# The frozen Fock matrix in the dual-basis SCF correction

The dual-basis correction converges a density in a small basis, builds one Fock matrix in a large basis, diagonalises it once and takes

$$\Delta E_{\mathrm{DB}}=\mathrm{Tr}[\Delta P\,F]\simeq-2\sum_{ia}\frac{F_{ai}^2}{\varepsilon_a-\varepsilon_i}.$$

This page examines one assumption in it: **the Fock matrix does not respond to the density change $\Delta P$**. The setting is N$_2$, going from a subset of cc-pVQZ to the full cc-pVQZ basis.

## Conventions and premises

- The system is a closed shell with fixed nuclei and real, orthonormal orbitals. $P$ is the spin-summed density matrix, so each occupied orbital counts twice.
- Indices $i,j$ denote occupied orbitals and $a,b$ virtual orbitals of the large basis. Integrals are in charge-cloud order, $(pq|rs)$.
- The energy is $E[P]=\mathrm{Tr}[Ph]+\tfrac12\mathrm{Tr}[P\,G(P)]$ plus the nuclear repulsion, with
$$G(P)_{pq}=\sum_{rs}P_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right].$$
- $F=h+G(P_0)$, where $P_0$ is the converged small-basis density embedded in the large basis.
- The occupied block and the whole virtual block of $F$ are each diagonalised, giving $\varepsilon_i$ and $\varepsilon_a$. All gaps $\Delta_{ai}=\varepsilon_a-\varepsilon_i$ are positive.

Since the small basis is a subset of the large one, the Brillouin condition removes the coupling between occupied orbitals and small-basis virtuals. The coupling comes from the complementary functions $\kappa$. Diagonalising the whole virtual block by a matrix $U$ spreads it over the canonical virtuals, $F_{ai}=\sum_\kappa U_{\kappa a}F_{\kappa i}$. The sum over $a$ therefore runs over all of them.

## Where the assumption enters

$G$ is linear in $P$, and $\mathrm{Tr}[X\,G(Y)]=\mathrm{Tr}[Y\,G(X)]$ for symmetric $X$ and $Y$. For any density change this gives the identity

$$E[P_0+\Delta P]=E[P_0]+\mathrm{Tr}[\Delta P\,F]+\tfrac12\mathrm{Tr}[\Delta P\,G(\Delta P)].$$

The dual-basis energy keeps the first two terms. Dropping the third is the frozen-Fock assumption.

To see what remains, mix virtuals into the occupied orbitals with small amplitudes $c_{ai}$. Orthonormality fixes the density change through second order:

$$\Delta P_{ai}=2c_{ai},\qquad \Delta P_{ij}=-2\sum_a c_{ai}c_{aj},\qquad \Delta P_{ab}=2\sum_i c_{ai}c_{bi}.$$

The first block occurs twice in the trace, as $ai$ and as $ia$. Hence

$$\mathrm{Tr}[\Delta P\,F]=4\sum_{ia}F_{ai}c_{ai}+2\sum_{ia}\Delta_{ai}c_{ai}^2 .$$

Filling the lowest eigenvectors of $F$ minimises $\mathrm{Tr}[PF]$. To leading order the amplitudes are therefore $c^{(0)}_{ai}=-F_{ai}/\Delta_{ai}$. Inserting them turns the first term into $-4\sum_{ia}F_{ai}^2/\Delta_{ai}$ and the second into $2\sum_{ia}F_{ai}^2/\Delta_{ai}$. Their sum is the formula at the top.

## The first correction

Insert the first-order $\Delta P$ into the dropped term. The Coulomb part gives $8\sum c_{ai}c_{bj}(ai|bj)$, and the exchange part gives $-2\sum c_{ai}c_{bj}[(ab|ij)+(aj|bi)]$. Together,

$$\tfrac12\mathrm{Tr}[\Delta P\,G(\Delta P)]=2\sum_{ia,jb}c_{ai}A_{ai,bj}c_{bj},$$

$$A_{ai,bj}=4(ai|bj)-(ab|ij)-(aj|bi).$$

With $f$ the vector of the $F_{ai}$ and $\Delta$ the diagonal matrix of gaps, the full quadratic energy is $4f^Tc+2c^T(\Delta+A)c$. If $\Delta+A$ is positive definite, its minimum is the coupled Newton result

$$\Delta E_{\mathrm N}=-2f^T(\Delta+A)^{-1}f .$$

Expanding the inverse in powers of $A$ gives $-2f^T\Delta^{-1}f$, which is the dual-basis formula, and then

$$\boxed{\;\delta E=2\sum_{ia,jb}\frac{F_{ai}}{\Delta_{ai}}\,A_{ai,bj}\,\frac{F_{bj}}{\Delta_{bj}}\;}$$

Two consequences follow.

1. **The correction has the same order in $F_{ai}$ as the result.** Both are quadratic. Shrinking all $F_{ai}$ by a common factor, with gaps and integrals fixed, leaves $\delta E/\Delta E_{\mathrm{DB}}$ unchanged at this order. 
2. **One more Fock build gives the dropped term.** Let $P_1=P_0+\Delta P$ be the density after the diagonalisation. Since $G(\Delta P)=F(P_1)-F(P_0)$, the dropped term is $\tfrac12\mathrm{Tr}\{\Delta P[F(P_1)-F(P_0)]\}$. If it is negative, $E[P_1]$ lies below the dual-basis energy, and so does the large-basis minimum.

## How large it is: a model of N$_2$

The estimate below uses a model with assumed parameters. Its numbers belong to the model and are not computed cc-pVQZ energies of N$_2$.

The model has three active electron pairs, $\sigma$, $\pi_x$ and $\pi_y$. Each pair $m$ couples to one complementary function $m'$ of its own symmetry, and these three functions form the virtual space. Products of orbitals from different channels are set to zero. All integrals $(m'm|n'n)$ share one value $K$, and all $(m'm'|mm)$ share one value $J$. Then

$$A_{mn}=K(4-\delta_{mn})-J\delta_{mn}.$$

| Assumed parameter | Value in $E_\mathrm{h}$ |
|---|---|
| Coupling $F_\sigma$ | 0.10 |
| Coupling $F_\pi$, for each $\pi$ channel | 0.08 |
| Gap $\Delta_\sigma$ | 3.0 |
| Gap $\Delta_\pi$ | 2.5 |
| Transition repulsion $K$ | 0.05 |
| Direct repulsion $J$ | 0.70 |

With $S=\sum_m F_m/\Delta_m$ and $Q=\sum_m (F_m/\Delta_m)^2$, the correction becomes

$$\delta E=8KS^2-2(J+K)Q .$$

| Quantity | Value in m$E_\mathrm{h}$ |
|---|---|
| Frozen-Fock result, $-2\sum_m F_m^2/\Delta_m$ | −16.9 |
| Collective part, $8KS^2$ | 3.79 |
| Same-channel part, $-2(J+K)Q$ | −4.74 |
| First correction, $\delta E$ | −0.949 |
| Coupled Newton result, $\Delta E_{\mathrm N}$ | −17.91 |

The first correction is 5.6% of the frozen-Fock lowering and has the same sign, so the frozen Fock matrix gives too small a lowering here. The terms of higher order in $A$ add −0.056 m$E_\mathrm{h}$.

The two parts have opposite signs, and the correction is smaller in magnitude than either of them. The collective part is the Coulomb repulsion of density changes that add up across the channels. The same-channel part lowers the energy. They cancel at

$$K^\ast=\frac{J}{4\,(S^2/Q)-1},$$

which is 0.0637 $E_\mathrm{h}$ for the assumed $J$, couplings and gaps. Above $K^\ast$ the first correction is positive. Its sign thus depends on the integrals and does not follow from the dual-basis formula.

The cancellation of the collective and same-channel parts at $K^\ast$ appears as the zero of $\delta E$ when $K$ is varied, with $J$ = 0.70 $E_\mathrm{h}$ and the couplings and gaps of the table held fixed. The second curve is the coupled Newton result minus the frozen-Fock result, which includes all orders in $A$. It nearly meets the first correction around $K^\ast$ and lies visibly below it towards both ends of the range.

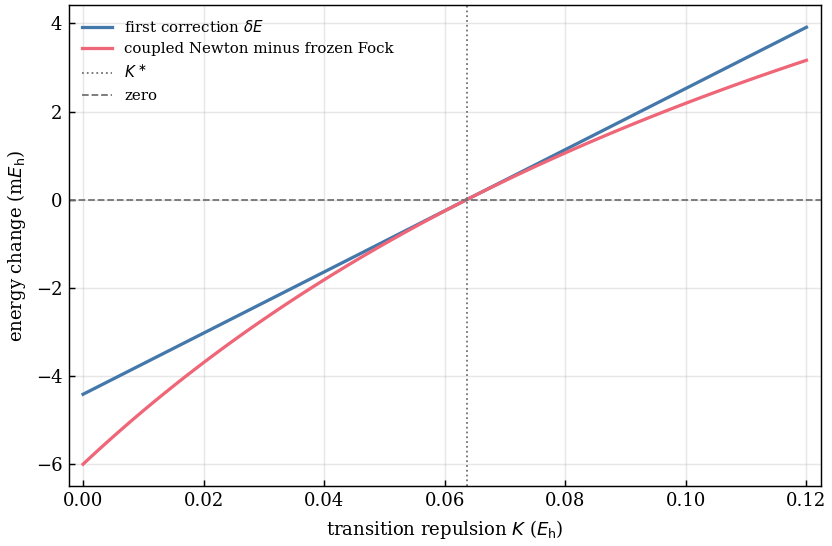

For N$_2$ itself, take $\Delta P$ from the cc-pVQZ diagonalisation and evaluate $\tfrac12\mathrm{Tr}[\Delta P\,G(\Delta P)]$ with one further Fock build. This replaces every assumed parameter above.